# Why does the heat capacity of free-standing graphene's flexural modes follow T and not T²?

**Question.** I can derive the Debye $T^3$ law for sound waves with $\omega=vq$ in three dimensions. Now I want the low-temperature lattice heat capacity of free-standing graphene, treated as a harmonic elastic sheet. It has two in-plane acoustic branches with $\omega\propto q$ and one flexural (out-of-plane) branch with $\omega\propto q^2$. How does the exponent of $\omega(q)$ enter the power of $T$, what are the prefactors, and which kind of mode contributes more? Does it matter if the sheet is slightly stretched?

---

## Answer

For $\omega\propto q^s$ in $d$ dimensions the heat capacity goes as $T^{d/s}$. In a sheet, $d=2$, so $s=1$ gives $T^2$ and $s=2$ gives $T$. The seven problems below derive this with prefactors, apply it to the sheet, and then add tension.

**Conventions.** The crystal is harmonic, with frequencies that do not depend on temperature. $C$ is the heat capacity at fixed frequencies, $k$ is Boltzmann's constant, and $V$ is the $d$-dimensional volume (an area $A$ for $d=2$) of a large periodic box. One branch has the isotropic dispersion $\omega=aq^s$ with $a>0$ and $s>0$. Throughout, $p=d/s$.

### Problem 1: count the modes

*A branch has $N$ modes, whose wavevectors fill a sphere $q\le q_m$. Find the density of states $g(\omega)$.*

**Solution.** Periodic boundary conditions put $V/(2\pi)^d$ wavevectors into each unit volume of $q$-space. Let $S_d$ be the surface area of the unit sphere in $d$ dimensions. Evaluating $\int e^{-r^2}d^dr$ once in Cartesian and once in radial coordinates gives

$$\pi^{d/2}=S_d\int_0^\infty r^{d-1}e^{-r^2}dr=\tfrac12 S_d\,\Gamma(d/2),\qquad S_d=\frac{2\pi^{d/2}}{\Gamma(d/2)} .$$

The number of modes with wavevector below $q$ is therefore

$$\frac{V S_d\,q^d}{d(2\pi)^d}=N\left(\frac{q}{q_m}\right)^d .$$

Since $q=(\omega/a)^{1/s}$, the number with frequency below $\omega$ is $N(\omega/\omega_m)^{p}$, where $\omega_m=aq_m^s$. Differentiation gives

$$g(\omega)=\frac{Np\,\omega^{p-1}}{\omega_m^{p}},\qquad 0<\omega<\omega_m .$$

Dimension and dispersion exponent enter the frequency dependence through their ratio $p$.

### Problem 2: add up the heat capacities

*Write $C(T)$ as a single integral, using $\theta=\hbar\omega_m/k$.*

**Solution.** The thermal energy of one mode is $\hbar\omega/(e^{\hbar\omega/kT}-1)$; the zero-point energy does not depend on $T$. Differentiating with respect to $T$ gives the heat capacity of the mode,

$$c=k f(x),\qquad f(x)=\frac{x^2e^x}{(e^x-1)^2}=\frac{(x/2)^2}{\sinh^2(x/2)},\qquad x=\frac{\hbar\omega}{kT}.$$

Multiply by $g(\omega)$ and integrate, with $\omega=kTx/\hbar$:

$$C=Nk\,p\left(\frac{T}{\theta}\right)^p\int_0^{\theta/T}x^{p-1}f(x)\,dx .$$

As a check, let $T\to\infty$. Then $f\to1$ over the whole range, the integral approaches $(\theta/T)^p/p$, and $C\to Nk$, which is $k$ per mode.

### Problem 3: take the low-temperature limit

*Find the leading behaviour of $C$ as $T\to0$.*

**Solution.** The upper limit $\theta/T$ goes to infinity. To evaluate the resulting integral, expand

$$\frac{e^x}{(e^x-1)^2}=\sum_{m=1}^\infty m\,e^{-mx}.$$

All terms are positive, so the sum and the integral may be interchanged:

$$\int_0^\infty x^{p+1}\sum_{m=1}^\infty m e^{-mx}dx=\sum_{m=1}^\infty\frac{\Gamma(p+2)}{m^{p+1}}=\Gamma(p+2)\,\zeta(p+1).$$

The sum converges because $p>0$. Hence, for $T\ll\theta$,

$$\boxed{C=Nk\,p\,\Gamma(p+2)\,\zeta(p+1)\left(\frac{T}{\theta}\right)^p,\qquad p=\frac ds}$$

The power has a direct reading: $N(T/\theta)^p$ is the number of modes with $\hbar\omega<kT$. The other factors sum the thermal weights $f(x)$ over the branch.

| $d$ | $s$ | $p$ | $C/[Nk(T/\theta)^p]$ |
|---|---|---|---|
| 3 | 1 | 3 | $4\pi^4/5$ |
| 2 | 1 | 2 | $12\,\zeta(3)$ |
| 2 | 2 | 1 | $\pi^2/3$ |

The first row is the Debye law for one branch. Three branches with equal $\theta$ give the coefficient $12\pi^4/5$.

### Problem 4: remove the cut-off

*Show that the low-temperature heat capacity per volume does not depend on $q_m$.*

**Solution.** From Problem 1, $N/V=S_dq_m^d/[d(2\pi)^d]$. From the definition of $\theta$,

$$\left(\frac T\theta\right)^p=\left(\frac{kT}{\hbar a}\right)^p q_m^{-sp}=\left(\frac{kT}{\hbar a}\right)^p q_m^{-d}.$$

The powers of $q_m$ cancel in the product, and $p/d=1/s$, so

$$\frac CV=\frac{k\,S_d}{s(2\pi)^d}\,\Gamma(p+2)\,\zeta(p+1)\left(\frac{kT}{\hbar a}\right)^p .$$

At low temperature the long-wavelength dispersion thus fixes the result. For a sheet, $S_2=2\pi$.

### Problem 5: the flexural branch

*A flat sheet has mass per area $\rho$ and bending rigidity $\kappa$. It is free of tension and of any substrate force. Find its flexural heat capacity per area.*

**Solution.** For a small height $h(x,y,t)$ the kinetic energy per area is $\tfrac12\rho(\partial_th)^2$ and the bending energy per area is $\tfrac12\kappa(\nabla^2h)^2$. With periodic boundaries, the equation of motion is

$$\rho\,\partial_t^2h=-\kappa\nabla^4h .$$

A plane wave of wavevector $q$ satisfies it if $\rho\omega^2=\kappa q^4$, so

$$\omega=\sqrt{\kappa/\rho}\;q^2 .$$

This is $s=2$, $d=2$, $p=1$ and $a=\sqrt{\kappa/\rho}$. Problem 4 then gives

$$\frac{C_{\rm f}}{A}=\frac{k}{4\pi}\cdot2\cdot\frac{\pi^2}{6}\cdot\frac{kT}{\hbar}\sqrt{\frac\rho\kappa},$$

$$\boxed{\frac{C_{\rm f}}{A}=\frac{\pi k^2T}{12\hbar}\sqrt{\frac{\rho}{\kappa}}}$$

The density of states is constant for $p=1$, which is why the heat capacity is linear in $T$. A softer or heavier sheet has lower flexural frequencies and a larger heat capacity.

### Problem 6: compare with the in-plane branches

*The same sheet has one longitudinal and one transverse in-plane branch, with speeds $v_L$ and $v_T$. Compare the two kinds of modes at 10 K.*

**Solution.** For each in-plane branch $s=1$, $p=2$ and $a=v$. With $\Gamma(4)=6$, Problem 4 gives $3\zeta(3)k^3T^2/(\pi\hbar^2v^2)$ per area. The two branches together give

$$\frac{C_{\rm in}}{A}=\frac{3\zeta(3)k^3T^2}{\pi\hbar^2}\left(\frac1{v_L^2}+\frac1{v_T^2}\right).$$

Divide by the flexural result:

$$\frac{C_{\rm in}}{C_{\rm f}}=\frac{T}{T_*},\qquad T_*=\frac{\pi^2\hbar\sqrt{\rho/\kappa}}{36\,\zeta(3)\,k\,(v_L^{-2}+v_T^{-2})} .$$

As $T\to0$ this ratio vanishes, so the flexural modes dominate in the tension-free sheet.

For numbers, take a model sheet standing in for graphene. All its parameters are assumed:

- bending rigidity $\kappa$ = 1.5 eV
- mass per area $\rho$ = 7.5 × 10⁻⁷ kg/m²
- in-plane speeds $v_L$ = 20000 m/s and $v_T$ = 14000 m/s
- mode density per branch $n=N/A$ = 2 × 10¹⁹ m⁻²

These give $T_*$ = 405 K. At 10 K the in-plane modes contribute 0.0247 times as much as the flexural ones.

The low-temperature forms require $T\ll\theta$ for every branch. With $q_m=\sqrt{4\pi n}$, the cut-off temperatures are

- flexural: $\theta_{\rm f}=4\pi n\hbar\sqrt{\kappa/\rho}/k$ = 1090 K
- transverse: $\theta_T=\hbar v_T\sqrt{4\pi n}/k$ = 1700 K
- longitudinal: $\theta_L=\hbar v_L\sqrt{4\pi n}/k$ = 2420 K

At 10 K the condition holds: restoring the finite upper limit in Problem 2 changes each branch by less than one part in a million.

Do not read $T_*$ as the temperature at which the two contributions cross in this model. It is more than a fifth of $\theta_{\rm f}$. With the cut-off kept, the flexural heat capacity at $T_*$ is 0.682 times the value of the linear law. Here $T_*$ serves as the scale in the low-temperature ratio.

### Problem 7: stretch the sheet

*Add an isotropic tension $\tau>0$ (force per length). How does the flexural law change?*

**Solution.** Tension adds $\tfrac12\tau(\nabla h)^2$ to the energy per area, so

$$\rho\omega^2=\kappa q^4+\tau q^2 .$$

Solve this for $q^2$:

$$q^2=\frac{-\tau+\sqrt{\tau^2+4\kappa\rho\omega^2}}{2\kappa}.$$

The number of modes per area below $\omega$ is $q^2/(4\pi)$. Its derivative is

$$\frac{g(\omega)}A=\frac1{4\pi}\sqrt{\frac\rho\kappa}\;\frac{\omega}{\sqrt{\omega^2+\omega_\tau^2}},\qquad\omega_\tau=\frac{\tau}{2\sqrt{\kappa\rho}} .$$

The first factors are the constant density of states of the tension-free sheet. The last factor removes modes at low frequency. Define $T_\tau=\hbar\omega_\tau/k$ and $t=T_\tau/T$. With the cut-off again sent to infinity, the result of Problem 5 is multiplied by

$$R(t)=\frac3{\pi^2}\int_0^\infty f(x)\,\frac{x}{\sqrt{x^2+t^2}}\,dx .$$

**Well above $T_\tau$.** Because $f(x)\le1$,

$$0\le1-R\le\frac3{\pi^2}\int_0^\infty\left(1-\frac{x}{\sqrt{x^2+t^2}}\right)dx=\frac{3t}{\pi^2}.$$

The linear law therefore survives for $T_\tau\ll T\ll\theta_{\rm f}$.

**Well below $T_\tau$.** Now $t\to\infty$ and the square root tends to $t$. The integral of $x f(x)$ is $6\zeta(3)$, so $R\to18\zeta(3)/(\pi^2t)$ and

$$\frac{C_{\rm f}}A\to\frac{3\zeta(3)k^3T^2}{\pi\hbar^2}\,\frac{\rho}{\tau}.$$

This is the $T^2$ law of a branch with speed $\sqrt{\tau/\rho}$, which is the slope of the stretched dispersion at small $q$. The exponent changes because $s$ has changed from 2 to 1 for the modes that are still excited.

For the model sheet under an assumed tension $\tau$ = 0.1 N/m, $T_\tau$ = 0.900 K. Keep the in-plane speeds at their earlier values. The heat capacities per area, in J/(K m²), are then:

| $T$ (K) | flexural, $\tau=0$ | flexural, stretched | in-plane |
|---|---|---|---|
| 10 | 8.36 × 10⁻⁶ | 8.14 × 10⁻⁶ | 2.07 × 10⁻⁷ |
| 1 | 8.36 × 10⁻⁷ | 6.50 × 10⁻⁷ | 2.07 × 10⁻⁹ |
| 0.1 | 8.36 × 10⁻⁸ | 1.87 × 10⁻⁸ | 2.07 × 10⁻¹¹ |

The stretched flexural branch still exceeds the in-plane pair in every row. As $T\to0$ both follow $T^2$, and their ratio tends to a constant:

$$\frac{C_{\rm in}}{C_{\rm f}}\to\frac{\tau}{\rho}\left(\frac1{v_L^2}+\frac1{v_T^2}\right),$$

which is 0.00101 for this model.

Where does the stretched sheet leave the linear law? The plot shows the low-temperature heat capacities per area of the model sheet on logarithmic axes, with the flexural branch at $\tau=0$ and at $\tau$ = 0.1 N/m, and all other parameters as before. Well above $T_\tau$ the two flexural curves nearly coincide; around $T_\tau$ the stretched one bends down, and far below it runs parallel to the in-plane line, which stays lower throughout the range shown.

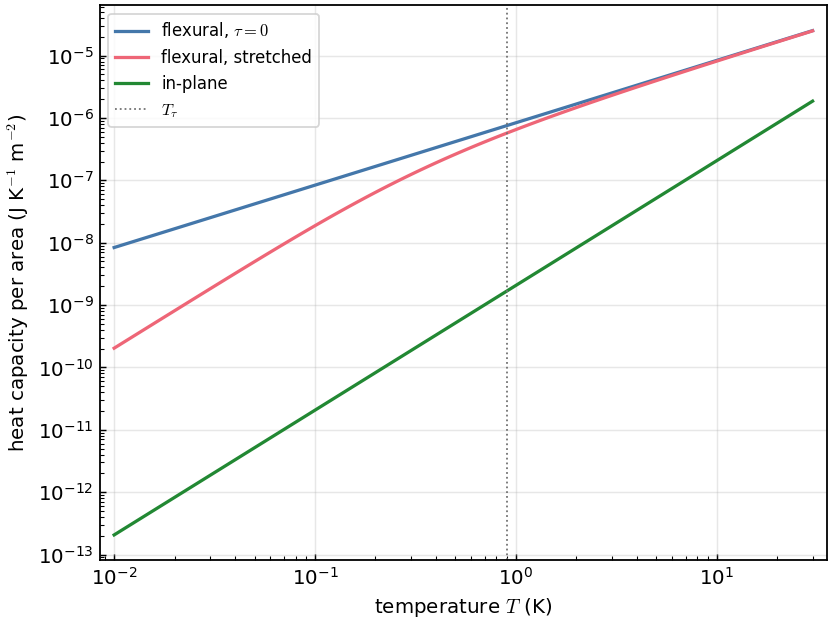

So a tension-free harmonic sheet has a flexural heat capacity linear in $T$ and an in-plane one quadratic in $T$, with the flexural part dominant as $T\to0$. Any finite tension turns the flexural law into $T^2$ far below $T_\tau$.